Student: The question takes a model of the ⁸⁷Rb nS₁/₂ Rydberg series and asks how the hyperfine constant A responds when one condition is changed. How can I predict even the sign without the wavefunction?

Lecturer: Start from the premises. One nonrelativistic electron with g = 2 moves in a central potential V(r). At small r it sees a fixed point nucleus of charge Ze; at large r it sees an ion core of charge ze, which has no electronic angular momentum. Measured from the ionisation limit, its energy is E = −Ry z²/ν², where Ry is the Rydberg energy, ν = n − δ, and δ is the quantum defect. To first order the Fermi contact interaction is A I·S, with nuclear spin I and electron spin S in units of ħ. In SI units,

A = (4/3) μ₀ μB (μ/I) |ψ(0)|²,   (1)

where μB is the Bohr magneton and μ the nuclear magnetic moment.

Student: That needs ψ(0), and I don't know V inside the core.

Lecturer: Use atomic units, with lengths in Bohr radii a₀ and energies in 2Ry. Write ψ = u(r)/(r√(4π)), so that u″ + p²u = 0 with p² = 2(E − V). Assume that near the nucleus Z/r dominates both E and the screening part of V. Then p² = 2Z/r, and the regular solution contains a Bessel function:

u = C √r J₁(x), with x = √(8Zr).

At small r this tends to C√(2Z) r, so |ψ(0)|² = ZC²/(2π). Assume also that this inner zone extends to x ≫ 1, where

u ≈ C (πp)^(−1/2) cos(x − 3π/4).

That is a WKB wave, since dx/dr = p. Finally, assume that the WKB form holds out to the outer turning point, with many nodes on the way. Replacing cos² by 1/2, normalisation gives C²T/(4π) = 1. Here T = 2∫dr/p is the classical radial period, with the integral running from the nucleus to the turning point. Hence

|ψ(0)|² = 2Z/T.   (2)

Student: You have just hidden the unknown potential in T.

Lecturer: The spectrum supplies T. Differentiate the quantisation condition ∫p dr = πn, treating n as continuous. Since ∂p/∂E = 1/p, and p vanishes at the turning point, T dE/dn = 2π. With units restored,

|ψ(0)|² = Z (dE/dn)/(2π a₀³ Ry) = Z z² (1 − dδ/dn)/(π a₀³ ν³).   (3)

This is the Goudsmit–Fermi–Segrè formula. Together with (1) it fixes A from the term values and the nuclear data:

A/h = K (1 − dδ/dn)/ν³, with K = 4 μ₀ μB μ Z z²/(3π h a₀³ I).   (4)

For constant δ the period is T = 2πν³/z² in atomic units, and Aν³ is constant along the series.

Student: What is our reference case?

Lecturer: Take Z = 37, z = 1 and n = 30. Assume I = 1.5, a moment μ of 3 nuclear magnetons and a constant δ = 3.1. All our numbers belong to this model. They are K = 18.8 GHz, ν = 26.9 and A/h = 0.967 MHz. Each change starts from here. First, double n.

Student: An inverse cube, so A falls by a factor of eight.

Lecturer: It falls, because the period lengthens and the electron returns to the nucleus less often. But subtracting the same positive δ from a doubled n more than doubles ν, so the factor exceeds eight. At n = 60 we have ν = 56.9 and A/h = 0.102 MHz, smaller by a factor of 9.46. The product Aν³ has not moved.

Second, make the core more attractive outside the inner zone, so that δ rises by 0.1 throughout the series. Keep n fixed.

Student: The electron crosses a deeper core faster, so it spends less time there. A must fall.

Lecturer: In the inner zone the speed is set by Z, which is unchanged, so by (2) the response comes from T. A deeper potential increases p, and E must drop to keep ∫p dr = πn. Then ν is smaller, the period is shorter, and A rises. Differentiating ν⁻³ predicts

ΔA/A ≈ 3Δδ/ν = 1.115 %.

Evaluating (4) at ν = 26.8 gives a rise of 1.124 %.

Third, let the defect depend on energy: δ = δ₀ + δ₂/ν², with δ₀ = 3.1 and an assumed δ₂ = 0.2.

Student: That shifts ν, but I can use the shifted ν in Aν³. Surely the product stays constant.

Lecturer: You have dropped the factor 1 − dδ/dn. With positive δ₂ the defect decreases up the series, so successive values of ν lie more than one unit apart. Wider spacing at a given energy means a shorter period, so Aν³ rises. To get the size, differentiate n = ν + δ₀ + δ₂/ν² with respect to ν:

1 − dδ/dn = dν/dn = 1/(1 − 2δ₂/ν³).

The fractional rise of Aν³ should be about 2δ₂/ν³. At n = 10, with the unshifted ν, that estimate is 0.001218. Solving for the level gives ν = 6.896 and a fractional rise of 0.001221. At n = 30 the rise is 2.06 × 10⁻⁵. As ν grows, Aν³/h approaches K from above.

Fourth, raise Z to 55, keeping z, ν, μ and I fixed and δ constant.

Student: This one I know. The density in a hydrogen-like ion goes as Z³, so A grows by a factor of 3.28.

Lecturer: It grows, but count the powers. The innermost lobe of the wave has a size proportional to 1/Z, and the speed there is proportional to Z. One passage therefore takes a time proportional to 1/Z², and the probability of being there goes as 1/(Z²T). Dividing by a volume proportional to 1/Z³ leaves Z/T, as in (2). The period is set by z and ν, so A is linear in Z. The factor is 1.49, giving A/h = 1.44 MHz.

Student: Then where did my other two powers go?

Lecturer: They belong to the period. In a hydrogen-like ion z = Z and δ = 0, and (3) returns your Z³/(π a₀³ n³).

Fifth, move one step along the isoelectronic sequence, to a singly charged ion with Z = 38 and z = 2. Keep μ and I, and take its defect to be constant too.

Student: A doubled core charge pulls the electron in, so A rises.

Lecturer: That depends on what you hold fixed. At equal ν, the period 2πν³/z² drops to a quarter, so expect about four times the reference value. Including the change in Z, (4) gives a factor of 4.11 and A/h = 3.97 MHz.

Now compare at equal binding energy, interpolating along the ion's series. Fixed E means that ν doubles with z. The turning point, at 2ν²/z in atomic units, lies twice as far out, and the period doubles. Expect about half the reference value. At ν = 53.8, (4) gives a factor of 0.514 and A/h = 0.497 MHz. The two comparisons have opposite signs.

Both ways of taking the isoelectronic step can be read from a plot of (4) against ν for the atom (Z = 37, z = 1) and the ion (Z = 38, z = 2), with the same μ and I and constant defects. On logarithmic axes the two series are parallel lines of slope −3, and at equal ν the ion lies higher by a factor of 4.11. Following the ion's line from ν = 26.9 to ν = 53.8, where its binding energy equals that of the reference level, divides A by eight and takes it below the reference value.

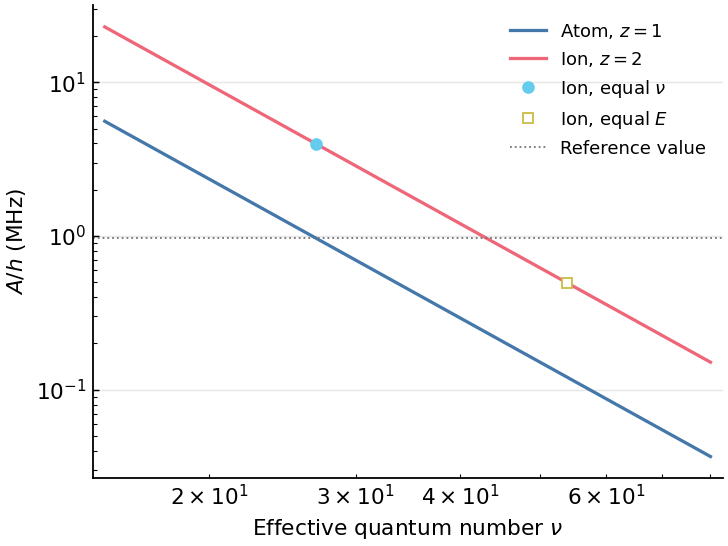

Sixth, return to the neutral atom and change I from 1.5 to 2.5 at fixed μ.

Student: The levels with total angular momentum F = I + 1/2 and F = I − 1/2 lie at AI/2 and −A(I + 1)/2. Their separation is A(I + 1/2), so a larger spin widens the splitting.

Lecturer: It would at fixed A. The electron density is unchanged, but (1) contains μ/I, so A falls to 3/5 of its value. The splitting is proportional to μ(I + 1/2)/I = μ(1 + 1/(2I)), which decreases with I; here it falls to 9/10 of its value. By calculation, A/h goes from 0.967 MHz to 0.580 MHz, and the splitting narrows from 1.93 MHz to 1.74 MHz.